# Thermal stress in a wafer with a parabolic radial temperature profile

A wafer whose rim is hotter than its centre carries stress even when nothing holds it, because neighbouring rings cannot all take their free thermal size and still fit together. This guide derives that stress. At each **Predict** prompt, cover the lines below it and write down your own answer before reading on.

## 1. Premises and conventions

The wafer is a full disc (no central hole) of radius $R$, described by polar coordinates $r$ and $\varphi$. Its temperature is

$$T(r)=T_0+\Delta T\,\frac{r^2}{R^2},$$

so $T_0$ is the temperature at the centre and $\Delta T$ is the edge excess, rim minus centre. Write $\theta(r)=T(r)-T_0$ for the local excess.

The premises are:

1. **Thin and flat.** The temperature is uniform through the thickness, the wafer stays flat, and every stress component that acts on or along the faces is zero (plane stress).
2. **Free.** The faces and the rim carry no traction, body forces are left out, and the wafer is at rest.
3. **Elastic.** Strains are small and there is no plastic strain. The wafer is free of stress when it is uniformly at $T_0$.
4. **Isotropic in its plane.** Young's modulus $E>0$, Poisson's ratio $\nu$ with $-1<\nu<1$, and the linear expansion coefficient $\alpha>0$ are uniform over the wafer.

Tension is positive and compression is negative. The radial stress is $\sigma_r$ and the hoop stress is $\sigma_\theta$; here the subscript $\theta$ marks the hoop direction, while $\theta(r)$ is the temperature excess.

We look for a solution with a radial displacement $u(r)$ and no shear stress $\sigma_{r\theta}$. If such a solution meets all the conditions, it gives the stress of the problem. The reason is that the difference of two solutions would be an elastic state without thermal load and without boundary traction. The boundary does no work on that state, so its elastic energy is zero. With $E>0$ and $-1<\nu<1$ the energy is positive for any nonzero stress, hence the two stress fields coincide.

## 2. Balance of forces

Take a small element between $r$ and $r+dr$, of opening angle $d\varphi$ and thickness $h$.

**Predict.** Which forces on this element have a radial component?

There are three contributions:

- The outer face pulls outward with $h\,d\varphi\,(r\sigma_r)$ evaluated at $r+dr$.
- The inner face pulls inward with $h\,d\varphi\,(r\sigma_r)$ evaluated at $r$.
- Each of the two side faces carries the force $\sigma_\theta h\,dr$, tilted inward by $d\varphi/2$. Together they pull inward with $\sigma_\theta h\,dr\,d\varphi$ to leading order.

Setting the sum to zero and dividing by $h\,dr\,d\varphi$ gives

$$\frac{d}{dr}(r\sigma_r)=\sigma_\theta. \tag{1}$$

Expanding the derivative gives a form needed below:

$$\sigma_r-\sigma_\theta=-r\,\frac{d\sigma_r}{dr}. \tag{2}$$

## 3. The rings must fit together

A radial displacement $u(r)$ stretches a radial line element by $\varepsilon_r=du/dr$. It changes a circumference from $2\pi r$ to $2\pi(r+u)$, so the hoop strain is $\varepsilon_\theta=u/r$.

**Predict.** Two strains come from one function $u$. What relation must hold between them?

Since $u=r\varepsilon_\theta$, differentiation gives

$$\varepsilon_r=\frac{d}{dr}(r\varepsilon_\theta)
\quad\Longrightarrow\quad
\varepsilon_r-\varepsilon_\theta=r\,\frac{d\varepsilon_\theta}{dr}. \tag{3}$$

This is the compatibility condition. Free thermal expansion alone would have $\varepsilon_r=\varepsilon_\theta=\alpha\theta$, which satisfies (3) when $d\theta/dr=0$. A temperature that varies with radius therefore requires elastic strain as well.

## 4. Stress and strain

For plane stress, Hooke's law with thermal expansion reads

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha\theta,\qquad
\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha\theta. \tag{4}$$

Insert (4) into (3). On the left the thermal terms cancel:

$$\frac{1+\nu}{E}(\sigma_r-\sigma_\theta)
=r\,\frac{d}{dr}\left[\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha\theta\right].$$

Replace $\sigma_r-\sigma_\theta$ by means of (2), multiply by $E$ and divide by $r$:

$$-(1+\nu)\frac{d\sigma_r}{dr}
=\frac{d\sigma_\theta}{dr}-\nu\frac{d\sigma_r}{dr}+\alpha E\frac{d\theta}{dr}.$$

**Predict.** What happens to Poisson's ratio?

The term $-\nu\,d\sigma_r/dr$ stands on both sides and drops out. What remains is a total derivative:

$$\frac{d}{dr}\left(\sigma_r+\sigma_\theta+\alpha E\theta\right)=0
\quad\Longrightarrow\quad
\sigma_r+\sigma_\theta=C-\alpha E\theta, \tag{5}$$

with a constant $C$. The boundary condition used below involves stress alone, so $\nu$ does not return.

## 5. Integration for any radial profile

Use (1) to eliminate $\sigma_\theta$ from (5):

$$\sigma_r+\frac{d}{dr}(r\sigma_r)=2\sigma_r+r\frac{d\sigma_r}{dr}
=\frac1r\frac{d}{dr}(r^2\sigma_r).$$

Equation (5) becomes

$$\frac{d}{dr}(r^2\sigma_r)=Cr-\alpha E\,r\,\theta(r).$$

Integrate from the centre. The stress is finite there, so $r^2\sigma_r$ vanishes at $r=0$:

$$r^2\sigma_r=\frac{C r^2}{2}-\alpha E\int_0^r\theta(s)\,s\,ds. \tag{6}$$

It helps to define the area average of the temperature excess inside radius $r$:

$$\bar\theta(r)=\frac{2}{r^2}\int_0^r\theta(s)\,s\,ds .$$

Then (6) reads $\sigma_r=\tfrac12\left[C-\alpha E\,\bar\theta(r)\right]$.

**Predict.** Which condition fixes $C$?

The rim is free, so $\sigma_r(R)=0$ and $C=\alpha E\,\bar\theta(R)$. Equations (6) and (5) now give

$$\sigma_r=\frac{\alpha E}{2}\left[\bar\theta(R)-\bar\theta(r)\right], \tag{7}$$

$$\sigma_\theta=\alpha E\left[\frac{\bar\theta(R)+\bar\theta(r)}{2}-\theta(r)\right]. \tag{8}$$

At the rim, (8) reduces to

$$\sigma_\theta(R)=-\alpha E\left[\theta(R)-\bar\theta(R)\right].$$

The rim stress is set by how far the rim temperature lies above the average temperature of the whole wafer. Adding a constant to $\theta$ changes neither (7) nor (8), so a uniform temperature change produces no stress under these premises.

## 6. The parabolic profile

**Predict.** For $\theta=\Delta T\,r^2/R^2$, what is the average excess of the whole wafer?

The integral is

$$\bar\theta(r)=\frac{2}{r^2}\int_0^r\Delta T\,\frac{s^3}{R^2}\,ds
=\frac{\Delta T}{2}\,\frac{r^2}{R^2},
\qquad \bar\theta(R)=\frac{\Delta T}{2}.$$

The average excess is half the edge excess. Inserting this into (7) and (8) yields

$$\sigma_r=\frac{\alpha E\,\Delta T}{2}\left[\frac12-\frac{r^2}{2R^2}\right],
\qquad
\sigma_\theta=\alpha E\,\Delta T\left[\frac14+\frac{r^2}{4R^2}-\frac{r^2}{R^2}\right],$$

and after collecting terms

$$\boxed{\;\sigma_r=\frac{\alpha E\,\Delta T}{4}\left(1-\frac{r^2}{R^2}\right),\qquad
\sigma_\theta=\frac{\alpha E\,\Delta T}{4}\left(1-\frac{3r^2}{R^2}\right)\;} \tag{9}$$

The hoop stress at the edge is therefore

$$\sigma_\theta(R)=-\frac{\alpha E\,\Delta T}{2}. \tag{10}$$

## 7. Reading the result

**Centre.** At $r=0$ both stresses equal $\alpha E\,\Delta T/4$. For a hot rim ($\Delta T>0$) the centre is in equal tension in all directions of the plane.

**Change of sign.** The hoop stress vanishes at $r=R/\sqrt3$. For a hot rim it is tensile inside this radius and compressive outside. For a cold rim all signs reverse.

**Predict.** Cut the wafer along a diameter. What must the hoop stress add up to along the cut?

Each half is free of outside forces, so the normal force across the cut must be zero. From (1),

$$\int_0^R\sigma_\theta\,dr=\left[r\sigma_r\right]_0^R=0,$$

and (9) agrees, because the integral of $1-3r^2/R^2$ from $0$ to $R$ is $R-R=0$.

**Growth of the rim.** The hoop strain at the rim follows from (4) and (10) with $\sigma_r(R)=0$:

$$\varepsilon_\theta(R)=-\frac{\alpha\,\Delta T}{2}+\alpha\,\Delta T=\frac{\alpha\,\Delta T}{2},
\qquad u(R)=\frac{\alpha\,\Delta T\,R}{2}. \tag{11}$$

The radius grows as if the whole wafer had its average temperature.

**Shear stress available for slip.** Slip is driven by shear stress on a crystal plane. On any plane, the shear stress is at most half the difference between the largest and the smallest principal stress. Here the principal stresses are $\sigma_r$, $\sigma_\theta$ and $0$, the last one along the wafer normal.

**Predict.** Where is this bound highest, at the centre or at the rim?

Take $\Delta T>0$. From (9), $\sigma_r\ge0$ and

$$\sigma_r-\sigma_\theta=\frac{\alpha E\,\Delta T}{2}\,\frac{r^2}{R^2}\ge0,$$

so $\sigma_r$ is the largest principal stress. There are two regions:

- For $r\le R/\sqrt3$ the smallest principal stress is $0$. The difference is $\sigma_r$, at most $\alpha E\,\Delta T/4$.
- For $r\ge R/\sqrt3$ the smallest is $\sigma_\theta$. The difference is $\sigma_r-\sigma_\theta$, which rises to $\alpha E\,\Delta T/2$ at the rim.

The bound is highest at the rim. For $\Delta T<0$ the signs reverse and the magnitudes stay, so in both cases

$$\tau_{\max}=\frac{\alpha E\,|\Delta T|}{4}. \tag{12}$$

## 8. Which modulus belongs to a cubic crystal?

Germanium is cubic. Its thermal expansion is isotropic by symmetry, but its elastic response need not be. A wafer cut parallel to (111) nevertheless has an isotropic elastic response in its plane, as the elastic energy shows.

Use the cube axes 1, 2, 3 and the compliances $s_{11},s_{12},s_{44}$, with $s_{44}=1/C_{44}$ referring to engineering shear strain. Twice the elastic energy density is

$$2w=s_{11}\sum_i\sigma_{ii}^2+2s_{12}\sum_{i<j}\sigma_{ii}\sigma_{jj}+s_{44}\sum_{i<j}\sigma_{ij}^2 .$$

Define $t=\sum_i\sigma_{ii}$, $N=\sum_{i,j}\sigma_{ij}^2$, $Q=\sum_i\sigma_{ii}^2$ and $S=s_{11}-s_{12}-\tfrac12s_{44}$. The same energy is then

$$2w=s_{12}t^2+\tfrac12 s_{44}N+S\,Q.$$

The quantities $t$ and $N$ do not change when the stress is rotated, whereas $Q$ in general does.

**Predict.** What does plane stress on (111) say about the matrix $\sigma_{ij}$?

No traction acts on the plane with normal along $(1,1,1)$, so each row of the matrix sums to zero. Solving the three row conditions gives

$$\sigma_{12}=\sigma_{33}-\tfrac t2,\qquad
\sigma_{23}=\sigma_{11}-\tfrac t2,\qquad
\sigma_{13}=\sigma_{22}-\tfrac t2 .$$

The squares of these three add up to $Q-t^2+\tfrac34t^2=Q-\tfrac14t^2$. Hence $N=Q+2(Q-\tfrac14t^2)=3Q-\tfrac12t^2$, or $Q=\tfrac13N+\tfrac16t^2$, and

$$2w=\left(\frac{s_{44}}2+\frac S3\right)N+\left(s_{12}+\frac S6\right)t^2 .$$

The energy now depends on $t$ and $N$ alone, so it is unchanged when the stress is rotated within the plane. The in-plane strains are derivatives of $w$ with respect to the in-plane stresses, so the in-plane response is isotropic. An isotropic sheet in plane stress has

$$2w=\frac{1+\nu}{E}N-\frac{\nu}{E}t^2 .$$

Adding the two coefficients gives $1/E$, and the second one gives $-\nu/E$. For a cubic crystal,

$$s_{11}=\frac{C_{11}+C_{12}}{P},\qquad s_{12}=-\frac{C_{12}}{P},\qquad P=(C_{11}-C_{12})(C_{11}+2C_{12}),$$

and therefore

$$\frac1E=\frac{s_{11}+s_{12}}2+\frac{s_{44}}4=\frac{C_{11}}{2P}+\frac1{4C_{44}},\qquad
\frac{\nu}{E}=\frac{4C_{12}-C_{11}}{6P}+\frac1{12\,C_{44}}. \tag{13}$$

## 9. Numerical illustration: a germanium wafer

Consider a free (111) germanium wafer of diameter 150 mm. Its centre is at 600 °C and its rim is 5 K hotter, with the parabolic profile between them.

The compiled elastic constants are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015, temperature not stated). The compiled linear expansion coefficient is 5.7 ppm/K at 293 K (Kaye and Laby Online, NPL). The calculation assumes that all four values apply at every temperature in the wafer, so the stresses below are those of this model.

**Step 1: elastic constants of the sheet.** Equation (13) gives $E$ = 138 GPa and $\nu$ = 0.25. Both lie within the limits of premise 4.

**Step 2: stresses.** Before reading the table, predict the signs in its last row.

| Position | Radius (mm) | $\sigma_r$ (MPa) | $\sigma_\theta$ (MPa) |
|---|---|---|---|
| Centre | 0 | 0.98 | 0.98 |
| $r=R/\sqrt3$ | 43.3 | 0.65 | 0 |
| Rim | 75 | 0 | −2.0 |

The edge hoop stress is −2.0 MPa; the minus sign means compression.

The stresses $\sigma_r$ and $\sigma_\theta$ are plotted against the relative radius $r/R$ for this wafer, with $\Delta T$ = 5 K, $E$ = 138 GPa and $\alpha$ = 5.7 ppm/K held fixed. Both start from the same tension at the centre. The radial stress falls to zero at the rim, while the hoop stress changes sign at $r=R/\sqrt3$ and ends in compression of twice the central magnitude.

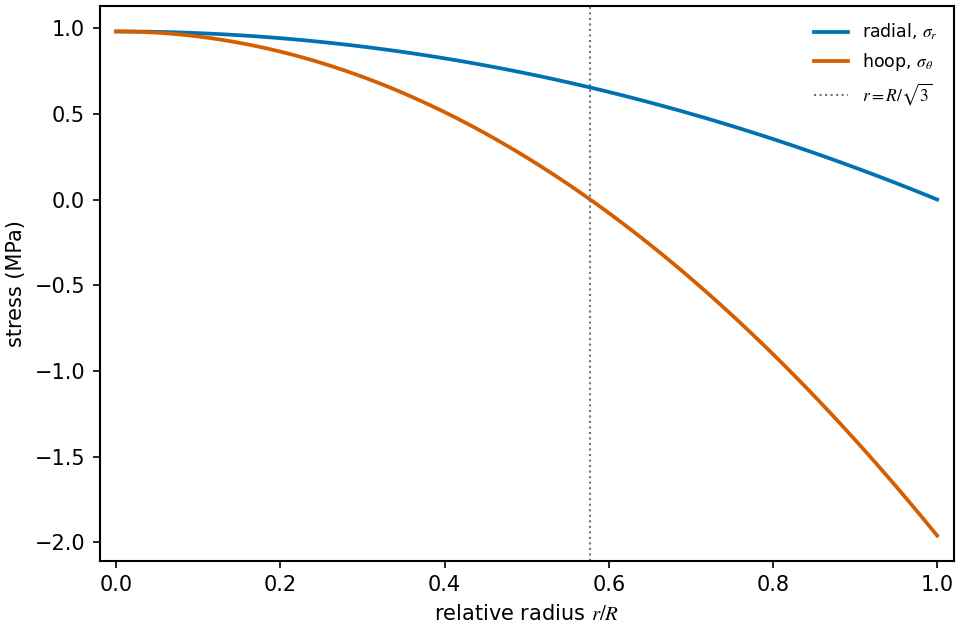

**Step 3: shear and growth.** By (12), the shear stress on any plane in the wafer is at most 0.98 MPa, and this bound is reached at the rim. By (11), the radius is 1.1 µm larger than that of the same wafer held uniformly at its centre temperature.